# Unijunction transistor: peak point, relaxation period and their scaling

**Main results.** Base 1 is grounded, base 2 is at $V_{BB}$, and the emitter voltage $V_E$ is measured from base 1. With $\eta=R_{B1}/(R_{B1}+R_{B2})$,

$$V_P=\eta V_{BB}+V_D,\qquad T_0=RC\,\ln\frac{V_{BB}-V_V}{V_{BB}-V_P},\qquad \frac{V_{BB}-V_V}{I_V}<R<\frac{V_{BB}-V_P}{I_P}.$$

Here $(I_P,V_P)$ is the peak point and $(I_V,V_V)$ the valley point of the static emitter curve. $R$ connects the supply $V_{BB}$ to the emitter, and $C$ connects the emitter to base 1. $T_0$ is the charging time with zero emitter current. The sections below derive these results, their limits and their leading corrections.

## Model and numbers

The device is a lumped model of a planar annular silicon UJT. The ring geometry enters through the resistances $R_{B1}$ (emitter point to base 1) and $R_{B2}$ (emitter point to base 2), and through a modulation current $I_m$. Emitter current $I$ raises the conductance of the lower part to $(1+I/I_m)/R_{B1}$. This law is used up to the peak.

The junction obeys $I=I_s\exp(V_j/V_\theta)$, with $V_\theta=k_B\vartheta/q$ and $\vartheta$ the temperature. The reverse term $-I_s$ is dropped.

| Quantity | Value | Status |
|---|---|---|
| $V_{BB}$ | 10 V | given |
| $\vartheta$ | 300 K | given |
| $R$ | 100 kΩ | given |
| $C$ | 100 nF | given |
| $R_{B1}$, $R_{B2}$ | 4000 Ω, 2000 Ω | assumed |
| $I_m$ | 0.1 mA | assumed |
| $V_D$ at the given supply and temperature | 0.6 V | assumed |
| $V_V$, $I_V$ | 1.5 V, 4 mA | assumed |
| on-branch slope resistance $R_{on}$ | 20 Ω | assumed |

All device results below belong to this model. The parameters give $\eta=$ 0.667 and $V_\theta=$ 25.9 mV.

## Peak point

### Dimensional analysis

The peak current depends on $I_m$, $V_\theta$, $V_{BB}$, $R_{BB}=R_{B1}+R_{B2}$ and $\eta$. Current and voltage are the two independent dimensions, so $I_P/I_m$ is a function of $V_\theta/V_{BB}$, $I_mR_{BB}/V_{BB}$ and $\eta$. The solution below gives $(1-\eta)I_P/I_m$ as a function of a single combination of these groups.

### Derivation

Let $V_A$ be the potential of the bar at the emitter point. Current balance there reads

$$\frac{V_{BB}-V_A}{R_{B2}}+I=\frac{V_A}{R_{B1}}\left(1+\frac{I}{I_m}\right).$$

Define $x=(1-\eta)I/I_m$ and $V_m=I_mR_{BB}$. Solving for $V_A$ gives

$$V_A=\eta V_{BB}-\eta\,(V_{BB}-V_m)\,\frac{x}{1+x}.$$

For $V_{BB}>V_m$ the emitter current lowers $V_A$. The junction drop rises as $V_\theta\ln I$. The emitter voltage $V_E=V_A+V_j$ is therefore stationary where

$$x=\varepsilon(1+x)^2,\qquad \varepsilon=\frac{V_\theta}{\eta\,(V_{BB}-V_m)}.$$

The two roots of this quadratic have product 1. The smaller one is the maximum, because $dV_E/dx$ is positive below it and negative just above it:

$$x_P=\frac{2\varepsilon}{1-2\varepsilon+\sqrt{1-4\varepsilon}},\qquad I_P=\frac{I_m}{1-\eta}\,x_P .$$

At the peak the bar potential has dropped by $(V_\theta/\varepsilon)\,x_P/(1+x_P)=V_\theta(1+x_P)$. Hence

$$V_P=\eta V_{BB}+V_D,\qquad V_D=V_\theta\left[\ln\frac{I_P}{I_s}-1-x_P\right].$$

$V_D$ is thus the junction drop at $I_P$ reduced by $V_\theta(1+x_P)$.

### Regimes

**Small $\varepsilon$ (high supply).** Expansion gives $x_P=\varepsilon+2\varepsilon^2+\dots$, so

$$I_P\simeq\frac{I_mV_\theta}{\eta(1-\eta)(V_{BB}-V_m)}\,(1+2\varepsilon).$$

The peak current is proportional to $I_m$ for $V_m\ll V_{BB}$, and it then falls as $1/V_{BB}$.

**Large $\varepsilon$ (low supply).** At $\varepsilon=1/4$ the two roots merge at $x=1$ and the maximum disappears. A peak therefore requires

$$V_{BB}>V_m+\frac{4V_\theta}{\eta}.$$

**Numbers.** Here $\varepsilon=$ 0.00413, and the peak current is 1.25 µA at $V_P=$ 7.27 V. The peak disappears below a supply of 0.755 V.

**Drift of $V_D$.** Doubling the supply at fixed $\vartheta$, $\eta$, $I_m$ and $R_{BB}$ lowers $V_D$ by 18.8 mV, less than a twentieth of $V_D$. In the supply scaling below, $V_D$, $V_V$ and $I_V$ are held fixed as a premise.

## Condition for oscillation

The capacitor obeys

$$C\frac{dV_E}{dt}=\frac{V_{BB}-V_E}{R}-I .$$

The emitter is taken to follow its static curve, with a response time short against $R_{on}C$. It jumps between branches at constant $V_E$. The ordering $V_V<V_P<V_{BB}$ is assumed.

- **Off branch.** $I$ rises with $V_E$ up to $I_P$, while the current through $R$ falls. If the supply current exceeds $I$ at $V_P$, it exceeds $I$ at every lower voltage. The emitter then fires. This requires $R<R_{max}=(V_{BB}-V_P)/I_P$.
- **On branch.** $I$ falls with $V_E$ down to $I_V$, while the current through $R$ rises. If $I$ exceeds the supply current at $V_V$, it exceeds it at every higher voltage on the branch. The emitter then turns off. This requires $R>R_{min}=(V_{BB}-V_V)/I_V$.

For $R>R_{max}$ a capacitor charged from below $V_P$ stops at a stable point on the off branch. For $R<R_{min}$ a discharge stops at a stable point on the on branch.

The model has $R_{min}=$ 2.12 kΩ and $R_{max}=$ 2.19 MΩ, so the given $R$ lies inside the window.

## Charging time

### One dimensionless group

The variables $T_0,R,C,V_{BB},V_P,V_V$ span three dimensions and leave three groups: $T_0/RC$, $V_P/V_{BB}$ and $V_V/V_{BB}$. With $I=0$, adding one constant to all three potentials leaves the charging equation unchanged. The two voltage ratios therefore enter through

$$\sigma=\frac{V_P-V_V}{V_{BB}-V_V}.$$

Integration from $V_V$ to $V_P$ gives

$$\frac{T_0}{RC}=\int_{V_V}^{V_P}\frac{dV}{V_{BB}-V}=\ln\frac{1}{1-\sigma}.$$

- **Small $\sigma$:** $T_0=RC(\sigma+\sigma^2/2+\dots)$. The leading term is charging at constant current.
- **$\sigma\to1$:** $T_0$ grows as the logarithm of $1/(1-\sigma)$.
- **Crossover:** $T_0=RC$ at $\sigma=1-1/e$, where the charging current has fallen by the factor $e$.

Here $\sigma=$ 0.678 and $T_0=$ 11.3 ms.

### Supply voltage

With $V_0=V_D/(1-\eta)$ the charging time splits into two parts:

$$\frac{T_0}{RC}=\ln\frac{1}{1-\eta}+\ln\frac{V_{BB}-V_V}{V_{BB}-V_0}.$$

**High supply.** The second part becomes

$$\frac{V_0-V_V}{V_{BB}}+\frac{V_0^2-V_V^2}{2V_{BB}^2}+\dots$$

The limit is $T_0\to RC\ln[1/(1-\eta)]$, which is independent of the supply. For the given $RC$ this limit is 11.0 ms, and $T_0$ lies 3.27 % above it.

**Low supply.** $V_P<V_{BB}$ requires $V_{BB}>V_0$. For $V_V<V_0$ the charging time at zero emitter current diverges logarithmically as $V_{BB}$ approaches $V_0=$ 1.80 V from above.

**Crossover.** For $V_V<V_0$ the two parts are equal at

$$V_\times=\frac{V_0-(1-\eta)V_V}{\eta},$$

which is 1.95 V here. For the given $R$, the peak current prevents oscillation at this supply, because it lies below the lowest working supply $V_{min}$ derived in the next section.

### Divider ratio

For $V_D,V_V\ll V_{BB}$ and $\eta\ll1$, with $\eta$ still large against $V_D/V_{BB}$ and $V_V/V_{BB}$, the law is $T_0\simeq RC\,\eta$. At finite $V_D$ and $V_V$, the ordering $V_V<V_P<V_{BB}$ limits the divider to

$$\frac{V_V-V_D}{V_{BB}}<\eta<1-\frac{V_D}{V_{BB}},$$

that is, from 0.0900 to 0.940 here. $T_0$ vanishes at the lower end and diverges at the upper end.

The supply-dependent part vanishes when $V_0=V_V$, or

$$\eta_0=1-\frac{V_D}{V_V}.$$

At this ratio, 0.600 in the model, $T_0=RC\ln[1/(1-\eta)]$ at every supply that satisfies the ordering. For $\eta>\eta_0$ the charging time exceeds that value; for $\eta<\eta_0$ it is shorter.

## How the resistance window scales

The quadratic for $x_P$ can be written $1/x_P=1/\varepsilon-2-x_P$. Dropping the last term for small $\varepsilon$ gives

$$R_{max}\simeq K\,(V_{BB}-V_0)(V_{BB}-V_1),\qquad K=\frac{\eta(1-\eta)^2}{I_mV_\theta},\qquad V_1=V_m+\frac{2V_\theta}{\eta}.$$

At high supply $R_{max}\simeq KV_{BB}^2\,[1-(V_0+V_1)/V_{BB}]$, while $R_{min}=(V_{BB}/I_V)(1-V_V/V_{BB})$. The ratio $R_{max}/R_{min}$ therefore grows in proportion to $V_{BB}$ in this limit. At any supply inside the premises

$$\frac{R_{max}}{R_{min}}=(1-\sigma)\frac{I_V}{I_P},$$

so a window exists when $I_P/I_V<1-\sigma$. The ratio is 1030 here.

For a fixed $R$ that exceeds $R_{min}$ at the resulting supply, as the given $R$ does, setting $R=R_{max}$ gives the lowest working supply:

$$V_{min}\simeq\frac{V_0+V_1}{2}+\sqrt{\left(\frac{V_0-V_1}{2}\right)^2+\frac{R}{K}}.$$

For the given $R$ this is 3.19 V, which is above $V_\times$.

The supply voltage $V_{BB}$ is varied in the plot of $R_{max}$ and $R_{min}$, with $\vartheta$, $R_{B1}$, $R_{B2}$, $I_m$, $V_D$, $V_V$ and $I_V$ held at the values tabulated for the model. Oscillation is possible between the two curves, and this window widens as the supply rises. The line of the given $R=$ 100 kΩ enters the window through $R_{max}$ at $V_{min}=$ 3.19 V and stays inside it at the higher supplies shown.

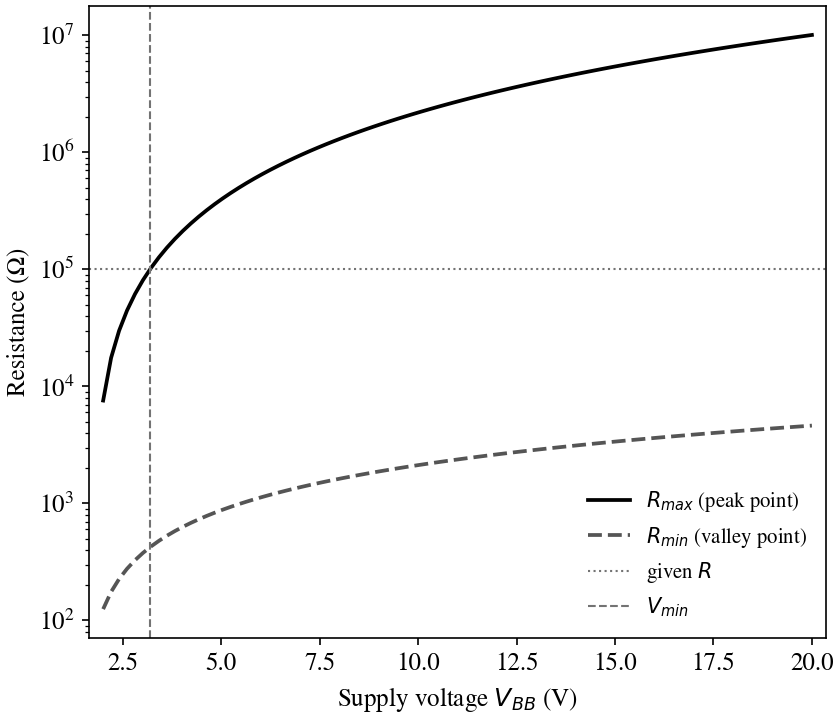

## Corrections from the two switching points

### Emitter current near the peak

Let $u=I/I_P$, $r=R/R_{max}$ and $\delta=V_\theta/(V_{BB}-V_P)$. To leading order in $\varepsilon$ the off branch near the peak is

$$V_P-V_E=V_\theta(u-1-\ln u).$$

The emitter current slows the last part of the charging. To leading order in $\delta$, the extra time is

$$\Delta T=RC\,\delta\int_0^1\frac{r(1-u)}{1-ru}\,du=RC\,\delta\,h(r),\qquad h(r)=1+\frac{1-r}{r}\ln(1-r).$$

- **$r\ll1$:** $h\simeq r/2$, so the delay grows as $R^2$.
- **$r\to1$:** $h\to1$, so the delay stays finite and tends to $CV_\theta/I_P$.

The finite limit follows from the flat top of the emitter curve: the factor $1-u$ in $dV_E$ cancels the vanishing charging current. The given $R$ has $r=$ 0.0457 and a delay of 2.19 µs. At the edge of the window the delay would be 2.07 ms.

### Discharge

The on branch is modelled as $V_E=V_V+R_{on}(I-I_V)$ for $I\ge I_V$. With $R_\parallel=R_{on}R/(R_{on}+R)$ and $\Delta I=I_V-(V_{BB}-V_V)/R$, the time from $V_P$ to $V_V$ is

$$t_{on}=R_\parallel C\,\ln\left(1+\frac{V_P-V_V}{R_\parallel\,\Delta I}\right).$$

For $R\gg R_{min}\gg R_{on}$ this becomes

$$t_{on}\simeq R_{on}C\left[\Lambda+\frac{g}{1+g}\frac{R_{min}}{R}\right],\qquad g=\frac{V_P-V_V}{R_{on}I_V},\qquad \Lambda=\ln(1+g).$$

As $R\to R_{min}$, $\Delta I\to0$ and $t_{on}$ grows logarithmically. This divergence belongs to the sharp corner of the modelled branch. At a smooth quadratic minimum, $I-I_V$ varies as $\sqrt{V_E-V_V}$, and the time integral converges.

For the given circuit $t_{on}=$ 8.62 µs.

### Crossover between the corrections

The full period is

$$T\simeq RC\left[\ln\frac{1}{1-\sigma}+\delta h(r)\right]+t_{on}.$$

Every term is proportional to $C$ under the stated premises. Relative to $RC$, the discharge contributes $R_{on}\Lambda/R$ and the peak delay contributes $\delta R/(2R_{max})$, in the range $R_{min}\ll R\ll R_{max}$. The sum is smallest where the two are equal:

$$R_*=\sqrt{\frac{2R_{on}\Lambda R_{max}}{\delta}}.$$

The model gives $R_*=$ 199 kΩ, where the two corrections together amount to 0.0861 % of $RC$. The given $R$ is below $R_*$, and its discharge time exceeds its peak delay. The full period is 11.36 ms.

## Temperature

Write $I_s=I_0\exp(-E_g/k_B\vartheta)$ with $I_0$ and $E_g$ held constant as a model premise. With $\eta$, $I_m$, $R_{BB}$ and $V_{BB}$ also constant, $\varepsilon$ is proportional to $\vartheta$. The peak condition gives $\partial V_D/\partial\ln\varepsilon=V_\theta(1+x_P)$ at fixed $V_\theta$ and $I_s$. Therefore

$$\frac{dV_D}{d\vartheta}=-\frac{E_g/q-V_D-V_\theta(1+x_P)}{\vartheta}.$$

The silicon gap is 1.12 eV at 300 K (compiled value, Wing 2021). With it the model slope is −1.65 mV/K. For constant $R$, $C$ and $V_V$,

$$\frac{1}{T_0}\frac{dT_0}{d\vartheta}=\frac{RC}{T_0}\,\frac{1}{V_{BB}-V_P}\,\frac{dV_D}{d\vartheta},$$

which is −0.0531 % per kelvin. At high supply this coefficient falls as $1/V_{BB}$ to leading order, because $V_{BB}-V_P\simeq(1-\eta)V_{BB}$ and $T_0/RC$ tends to a constant. The slope $dV_D/d\vartheta$ changes only through $\ln V_{BB}$ in that limit.

## Scaling summary

| Parameter | Lower regime | Upper regime | Boundary or crossover |
|---|---|---|---|
| $V_{BB}$ | no firing at or below $V_0$ | $T_0/RC\to\ln[1/(1-\eta)]$ | $V_{min}$ for the given $R$ |
| $\sigma$ | $T_0\simeq RC\sigma$ | $T_0=RC\ln[1/(1-\sigma)]$ | $T_0=RC$ at $\sigma=1-1/e$ |
| $R$ inside the window | discharge is the larger correction | peak delay is the larger correction | $R_*$ |
| $\varepsilon$ | $x_P\simeq\varepsilon$ | no peak | $\varepsilon=1/4$ |